Tilt dislocations between two pieces of one miscut wafer

Problem

A silicon wafer is cut in two, and the polished faces of the pieces A and B are bonded directly, without an interlayer. The cubic axis [001] of the wafer is inclined to the outward normal of the polished face by the miscut p = 0.20°, towards [110]. The pieces are brought together in two moves.

1. Piece A lies with its polished face up. Piece B starts parallel to A and is turned over by a half-turn about the in-plane direction [−1 1 0], so that its polished face looks down.
2. Piece B is then rotated in its own plane by a half-turn about the interface normal, and bonded.

Both pieces are treated as rigid model crystals of the diamond structure with an assumed cubic lattice parameter a = 0.54 nm. The interface is flat on average. Its misorientation is taken up by dislocations, and each tilt dislocation has a Burgers vector of type (a/2)⟨101⟩ with normal component b_n = a/2.

(a) Derive the tilt between two crystals with small miscuts p₁ and p₂ whose azimuths differ by φ. Find the tilt of the bonded pair, and show that the pair has no twist.

(b) Derive the spacing of the tilt dislocations. Evaluate it, and find how many lines cross a strip 5000 nm wide, measured perpendicular to the lines.

(c) The in-plane rotation misses the half-turn by δ = 0.50°. Find the change in the tilt-dislocation spacing and the spacing of the screw dislocations that the error brings in.

(d) Find the largest wafer miscut for which the spacing in (b) is at least 100 nm.

Solution

Frame and sign convention

Let z be the interface normal, pointing from A (below) into B (above). Let x be the in-plane direction towards which the [001] axis of A leans. Then y = z × x lies along [−1 1 0] of A. For each crystal, take the unit vector along the cubic axis that makes a small angle with +z:

c₁ = (sin p₁, 0, cos p₁) for A,
c₂ = (sin p₂ cos φ, sin p₂ sin φ, cos p₂) for B.

For B, whose polished face looks down, this vector points into the piece, opposite to its own [001]. In this convention equal miscuts with φ = 0 give c₁ = c₂, so parallel miscuts cancel.

(a) Tilt

The tilt θ is the angle between c₁ and c₂:

cos θ = c₁·c₂ = cos p₁ cos p₂ + sin p₁ sin p₂ cos φ.

For small angles, both sides are expanded to second order:

1 − θ²/2 = 1 − (p₁² + p₂²)/2 + p₁p₂ cos φ,

and therefore

θ = √(p₁² + p₂² − 2p₁p₂ cos φ).

Now follow piece B. Before it is moved, its [001] axis is (sin p, 0, cos p). The half-turn about y changes the signs of the x and z components and gives (−sin p, 0, −cos p). The opposite vector, which points upwards, is (sin p, 0, cos p) = c₁. A half-turn about a ⟨110⟩ axis also maps the diamond structure onto itself, up to a translation. After the first move the two lattices are therefore parallel, with φ = 0 and θ = 0.

The second move changes the sign of the in-plane part of c₂:

c₂ = (−sin p, 0, cos p).

Thus φ = π, and the formula with p₁ = p₂ = p gives

θ = √(p² + p² + 2p²) = 2p.

To look for a twist, compare the whole lattices. Lattice B is lattice A turned by a half-turn H_z about z. Lattice A is unchanged by a half-turn H_c about its own axis c₁, so the misorientation can equally be written as the product H_z H_c. A half-turn about a unit vector n has the matrix 2nnᵀ − 1, and multiplication gives

H_z H_c =
( cos 2p, 0, −sin 2p )
( 0, 1, 0 )
( sin 2p, 0, cos 2p ).

This is a rotation about the in-plane axis y through the angle −2p. It has no part about z. The bonded pair has a pure tilt of magnitude 2p, and this result holds without the small-angle expansion.

In numbers, p = 0.20° = 3.49 mrad, so

θ = 2p = 0.400° = 6.98 mrad.

(b) Spacing

Draw a closed circuit that runs along an in-plane displacement s just below the interface and returns just above it. On the way out, the position measured along the cubic axis of A changes by c₁·s. On the way back, the position measured along the cubic axis of B changes by −c₂·s. The sum is the closure failure along the normal:

B_n = (c₁ − c₂)·s = g·s,

where g is the in-plane part of c₁ − c₂. Its length follows from the components:

|g|² = (sin p₁ − sin p₂ cos φ)² + (sin p₂ sin φ)²
= sin² p₁ + sin² p₂ − 2 sin p₁ sin p₂ cos φ.

For small miscuts |g| = θ to leading order.

The dislocations crossed by s must supply B_n. If each supplies b_n, their number is g·s/b_n. This number vanishes when s is perpendicular to g, so the lines run perpendicular to g. For s along g it is |g|s/b_n, and the spacing is

D = b_n/|g| ≈ b_n/θ.

For the bonded pair, g = (2 sin p, 0), and the lines run along y. The cubic axes of A and B lean by p to either side of z. The lattice halfway between them, to which the Burgers vectors are referred, has its cubic axis along z. The translations of the diamond structure are (a/2)(h, k, l) with h + k + l even, so their normal components are multiples of a/2. The vectors (a/2)⟨101⟩ have the smallest nonzero value, b_n = a/2. Hence

D = (a/2)/(2 sin p) = a/(4 sin p).

Inserting the data with units:

b_n = 0.54 nm / 2 = 0.270 nm,

D = 0.270 nm / (2 sin 0.20°) = 38.7 nm.

The number of lines across the strip is

w/D = 5000 nm / 38.7 nm = 129.

The Burgers vectors also have in-plane components. A displacement s along x has the component s cos p along the rotated x axis of either crystal, so the in-plane closure failure is zero. The in-plane Burgers components must therefore cancel on average. An alternating sequence does this:

(a/2)[1 0 1] + (a/2)[−1 0 1] = a[0 0 1].

One such pair occupies a length 2D and supplies the normal closure failure 2D × 2 sin p = a, as required.

(c) Error in the rotation

With an in-plane rotation of π + δ, the azimuth difference is φ = π + δ. For equal miscuts,

|g| = 2 sin p |sin(φ/2)| = 2 sin p cos(δ/2).

The tilt-dislocation spacing becomes D/cos(δ/2). Its relative increase is

1/cos(δ/2) − 1 = 9.5 × 10⁻⁶.

The misorientation is now the earlier tilt followed by a rotation through δ about z. To first order in p and δ, its rotation vector is (0, −2p, δ). The z component is a twist δ.

For an in-plane displacement of length s, this twist produces a closure failure of length δs, in the plane and perpendicular to the displacement. Let it be supplied by dislocations with Burgers vectors (a/2)⟨110⟩ in the interface, of length a/√2. A displacement along x needs Burgers vectors along y, carried by lines that run along y. A displacement along y needs Burgers vectors along x, carried by lines that run along x. Both sets are screw dislocations, and each has the spacing

S = a/(√2 δ).

With δ = 0.50° = 8.73 mrad,

S = 0.54 nm / (√2 × 0.00873 rad) = 43.8 nm.

The tilt lines are closer together than the screw lines of either set. To leading order the two spacings are equal when

a/(√2 δ) = a/(4p), that is, δ = 2√2 p = 0.566°.

The lattice parameter cancels from this condition. For a smaller rotation error the tilt lines are the more closely spaced, and for a larger one the screw lines are.

(d) Miscut for a required spacing

The condition a/(4 sin p) ≥ D_min gives

sin p ≤ a/(4D_min) = 0.54 nm / (4 × 100 nm) = 0.00135,

and therefore

p ≤ 0.0773°.

The miscut p is varied in the figure, which shows the tilt-dislocation spacing D after an exact in-plane half-turn, with a = 0.54 nm held fixed. The spacing falls as the miscut grows and meets the required 100 nm at p = 0.0773°. At the given miscut of 0.20° it is only 38.7 nm.

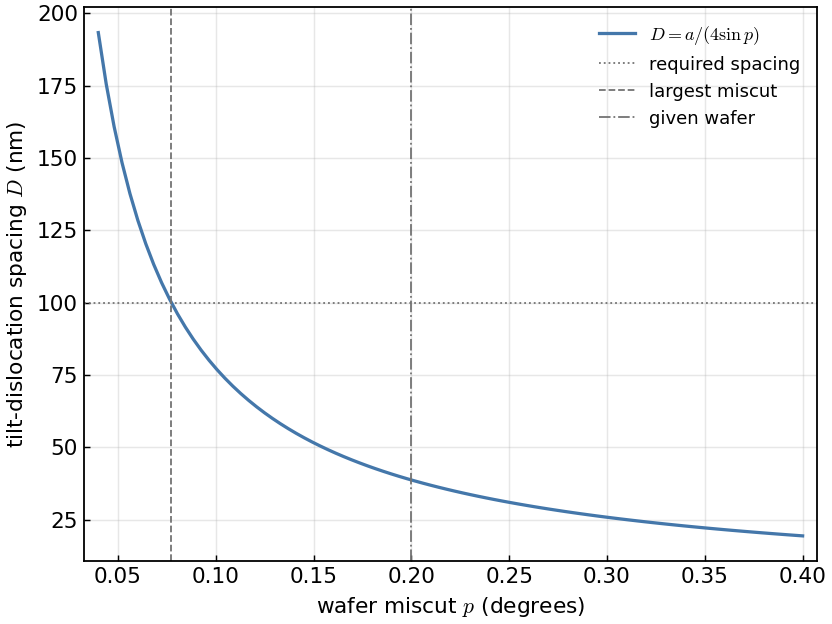

Without the second move, φ = 0 and g = 0 for any common miscut p. The pair then needs no tilt dislocations, and the miscut is not limited by this condition.

Results

The half-turn in the plane gives the model pair a pure tilt 2p = 0.400°. The tilt dislocations run along [−1 1 0] with spacing D = a/(4 sin p) = 38.7 nm, which puts 129 lines across the strip. A rotation error of 0.50° adds two sets of screw dislocations with spacing 43.8 nm. A tilt-dislocation spacing of at least 100 nm requires a miscut no larger than 0.0773°. The lengths in nanometres and the miscut limit rest on the assumed lattice parameter.